# Missing-cone fraction in X-ray laminography

A full rotation with the beam at angle $a$ to the rotation axis leaves the fraction

$$f(a)=1-\sin a$$

of a Fourier-space ball unmeasured. The unmeasured region is a double cone about the rotation axis with half-angle $\delta=\pi/2-a$. For a logic chip imaged at $a=$ 61°, the half-angle is 29° and the fraction is 0.125.

## Premises and conventions

- Each projection is a set of parallel line integrals through a real function of position, such as the electron density. It covers the whole lateral extent of the object.
- The rotation axis is $z$. The chip's layers are perpendicular to it, so $a$ is also the angle between the beam and the surface normal.
- The rotation covers a full turn. It is continuous until the section on the number of projections.
- The Fourier kernel is $e^{-i\mathbf q\cdot\mathbf r}$, so a period $\Lambda$ corresponds to $q=2\pi/\Lambda$.
- Angles in formulas are in radians, with $0\le a\le\pi/2$.
- A fraction of Fourier space is a fraction of volume, with every point weighted equally.

## Where the cone comes from

In the frame of the chip, the beam direction at azimuth $\varphi$ is

$$\mathbf b=(\sin a\cos\varphi,\ \sin a\sin\varphi,\ \cos a).$$

By the projection-slice theorem, this projection measures the plane $\mathbf q\cdot\mathbf b=0$. Write $\mathbf q=(q_r\cos\psi,\ q_r\sin\psi,\ q_z)$. For $a<\pi/2$ the plane is

$$q_z=-q_r\tan a\,\cos(\varphi-\psi).$$

As $\varphi$ runs through a full turn, the cosine takes every value from $-1$ to $1$. The measured region is therefore

$$|q_z|\le q_r\tan a .$$

A vector at polar angle $\theta$ from the nearer half of the axis has $\tan\theta=q_r/|q_z|$. It is missed when $\tan\theta<\cot a$, which means $\theta<\delta$. In a ball of radius $K$, the two halves of the cone occupy

$$f=\frac{2\cdot 2\pi\,(K^3/3)\int_0^{\delta}\sin\theta\,d\theta}{4\pi K^3/3}=1-\cos\delta=1-\sin a .$$

At $a=\pi/2$ the slice condition becomes $q_r\cos(\varphi-\psi)=0$. Some azimuth satisfies it for every $\mathbf q$, so $f=0$ and full tomography is recovered. At $a=0$ all projections measure the same plane $q_z=0$, and $f=1$.

A laterally uniform film has its whole transform on the axis $q_r=0$. For $a<\pi/2$, the measured region touches this axis at the origin alone. The projections then give the film's integrated density but no other Fourier component of its depth profile.

## Dimensional analysis

The inequality $|q_z|\le q_r\tan a$ contains no length. The ball adds one dimensional quantity, $K$, from which no dimensionless group can be formed. Hence $f$ depends on $a$ alone: changing the resolution of an isotropic reconstruction leaves its missing fraction unchanged.

Further lengths bring further groups:

| Added quantity | Dimensionless group | What it controls |
|---|---|---|
| Different finest periods $\Lambda_r$ in plane and $\Lambda_z$ in depth | $s=\Lambda_r/(\Lambda_z\tan a)$ | missing fraction of an anisotropic band |
| Slab thickness $t$ | $x=t\tan a/\Lambda_r$ | number of measured depth harmonics |
| Number of projections $N$ | $N$, compared with $x$ | gaps between slices |

## The angle: two limits and their crossover

**Near full tomography**, $\delta\to0$:

$$f=\frac{\delta^2}{2}\left(1-\frac{\delta^2}{12}+\dots\right).$$

The loss is quadratic in the departure from a right angle. Since $f=2\sin^2(\delta/2)$, inversion gives the departure permitted by a target fraction:

$$\delta=2\arcsin\sqrt{f/2}=\sqrt{2f}\left(1+\frac{f}{12}+\dots\right).$$

**Near axial illumination**, $a\to0$:

$$f=1-a+\frac{a^3}{6}-\dots$$

Here the measured fraction grows linearly with the angle.

The leading form $\delta^2/2$ lies above $f$, while $1-a$ lies below it. A natural crossover is the angle at which their absolute errors are equal:

$$\frac{\delta^2}{2}-(1-\sin a)=a-\sin a .$$

The left side minus the right side has the derivative $2\sin\delta-\delta-1$ with respect to $a$. This derivative is largest at $\delta=\pi/3$, where it equals $\sqrt3-\pi/3-1<0$. The difference therefore falls steadily, from $\pi^2/8-1>0$ at $a=0$ to $1-\pi/2<0$ at $a=\pi/2$. There is one crossover, at $a=$ 34.5°.

Which limiting form follows the missing fraction more closely at a given angle? The plot shows $f$ with $\delta^2/2$ and $1-a$ from axial illumination to full tomography, and vertical lines mark the crossover and the chip setting. The linear form is closer to $f$ on the left of the crossover and the quadratic form on the right; at the chip setting, $a=$ 61°, the quadratic form nearly coincides with $f$, while the linear form is already negative.

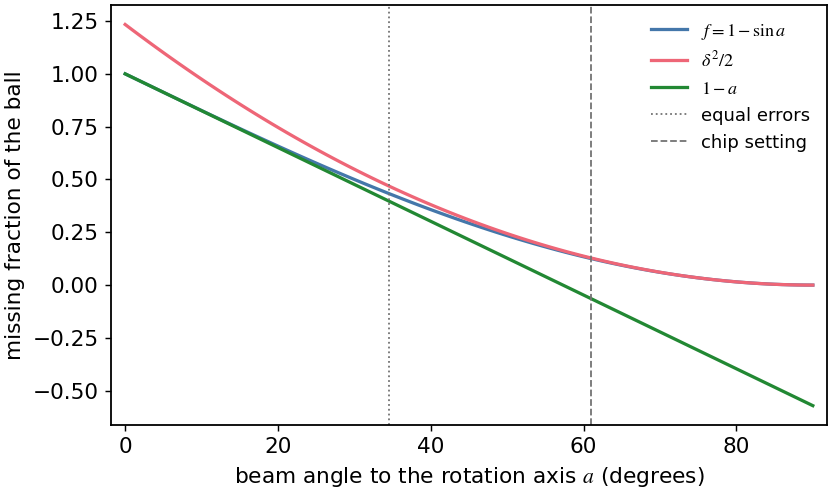

| $a$ | $f=1-\sin a$ | $\delta^2/2$ | $1-a$ |
|---|---|---|---|
| 15° | 0.741 | 0.857 | 0.738 |
| 35° | 0.426 | 0.461 | 0.389 |
| 61° | 0.125 | 0.128 | −0.0647 |
| 80° | 0.0152 | 0.0152 | −0.396 |

The chip setting lies on the tomography side of the crossover. There $\delta^2/2$ exceeds $f$ by 2.16 percent, and the first correction predicts an excess of 2.13 percent.

The local sensitivity is $df/da=-\cos a$. At the chip setting, one degree more in $a$ lowers $f$ by 0.00846 to first order.

## The band: unequal resolution in plane and in depth

Suppose the reconstruction is to contain in-plane periods down to $\Lambda_r$ and depth periods down to $\Lambda_z$. The required band is then a cylinder, $q_r\le Q=2\pi/\Lambda_r$ and $|q_z|\le Z=2\pi/\Lambda_z$. With $u=q_r/Q$ and $s=Z/(Q\tan a)$, the measured part of the column at $u$ is $\min(u/s,1)$. The missing fraction of the cylinder is

$$g=1-\int_0^1 2u\,\min\!\left(\frac{u}{s},1\right)du
=\begin{cases}s^2/3, & s\le1,\\[2pt] 1-\dfrac{2}{3s}, & s\ge1.\end{cases}$$

The crossover is at $s=1$, where the cone meets the rim of the cylinder. Both branches there have the value $1/3$ and the slope $2/3$. In terms of angle, the crossover is at $\tan a=\Lambda_r/\Lambda_z$.

With $\beta=\Lambda_r/\Lambda_z$ held fixed, the two angular limits are

$$g=\frac{\beta^2\delta^2}{3}\left(1+\frac{2\delta^2}{3}+\dots\right)\quad(\delta\to0),$$

$$g=1-\frac{2a}{3\beta}\left(1+\frac{a^2}{3}+\dots\right)\quad(a\to0).$$

The powers of $\delta$ and $a$ match those for the ball, but the prefactors depend on the shape of the band. A quoted missing fraction therefore needs its band stated.

For the model chip, take assumed finest periods $\Lambda_r=$ 40 nm and $\Lambda_z=$ 80 nm. Then $s=$ 0.277 and $g=$ 0.0256. The crossover angle is 26.6°, below the chip setting.

## The thickness: which depth harmonics are measured

At in-plane period $\Lambda_r$, the measured region ends at $|q_z|=(2\pi/\Lambda_r)\tan a$. The shortest measured depth period is thus

$$\Lambda_{z,\min}=\Lambda_r\cot a .$$

A slab of thickness $t$ can be expanded in depth harmonics $q_z=2\pi n/t$. Those with $|n|\le x=t\tan a/\Lambda_r$ are measured, and their number is

$$M=2\lfloor x\rfloor+1 .$$

- **Long in-plane periods**, $x<1$: $M=1$. Of the harmonics, the depth average alone is measured.
- **Short in-plane periods**, $x\gg1$: $M\approx2x$. The rounding error is at most 1, so its size relative to $2x$ is at most $1/(2x)$.

The crossover period is $\Lambda_r=t\tan a$. For an assumed thickness of 5000 nm, it is 9.02 µm at the chip setting. At the assumed finest in-plane period, $M=$ 451 and $\Lambda_{z,\min}=$ 22.2 nm.

## The number of projections

Now take $N$ equally spaced azimuths, a laterally extended slab and $a<\pi/2$. At fixed $q_r$ and $\psi$, two consecutive slices cross the $q_z$ line at points separated by

$$\Delta q_z=2q_r\tan a\,\sin\frac{\pi}{N}\,|\sin v|,$$

where $v$ is their mean azimuth relative to $\psi$. The sampling criterion adopted here is that no gap exceeds $2\pi/t$, the harmonic spacing of the slab. Setting $|\sin v|=1$ gives a sufficient condition:

$$N\ge\frac{\pi}{\arcsin\!\big(1/(2x)\big)},\qquad x\ge\frac12 .$$

For even $N$ it is also necessary if every $\psi$ must meet the criterion. Some $\psi$ reaches $|\sin v|=1$, and slices half a turn away cross at the same two points, so they do not fill the gap.

- **Thick slab or fine period**, $x\gg1$: the bound becomes $2\pi x\,\big(1-1/(24x^2)+\dots\big)$. It grows linearly with $t/\Lambda_r$ and with $\tan a$.
- **Thin slab or coarse period**, $x\le1/2$: the gap never exceeds $2\pi/t$, and the criterion places no demand on $N$.

The model chip has $x=$ 226 and needs at least 1418 projections, counting even numbers.

## The trade-off between completeness and projections

Let $N_\infty=2\pi t\tan a/\Lambda_r$ be the leading form of the bound. Combining it with $f=1-\sin a$ gives

$$fN_\infty^2=4\pi^2\left(\frac{t}{\Lambda_r}\right)^2\frac{\sin^2a}{1+\sin a}.$$

As $\delta\to0$, the last factor is $\tfrac12\left(1-\tfrac34\delta^2+\dots\right)$, so

$$N_\infty\to\sqrt2\,\pi\,\frac{t}{\Lambda_r}\,\frac1{\sqrt f}.$$

In this limit, halving the missing fraction multiplies the number of projections by $\sqrt2$. Starting from the chip setting, halving $f$ requires $a=$ 69.6° and multiplies $N_\infty$ by 1.49. This factor is larger than $\sqrt2$ because the setting is a finite distance from the limit.

## Summary for the chip setting

The first two rows follow from the angle alone. The others belong to the model with the assumed periods and thickness.

| Quantity | Value at $a=$ 61° |
|---|---|
| Half-angle of the missing cone | 29° |
| Missing fraction of a ball, $f$ | 0.125 |
| Missing fraction of the cylindrical band, $g$ | 0.0256 |
| Shortest measured depth period at the finest in-plane period | 22.2 nm |
| Smallest even number of projections | 1418 |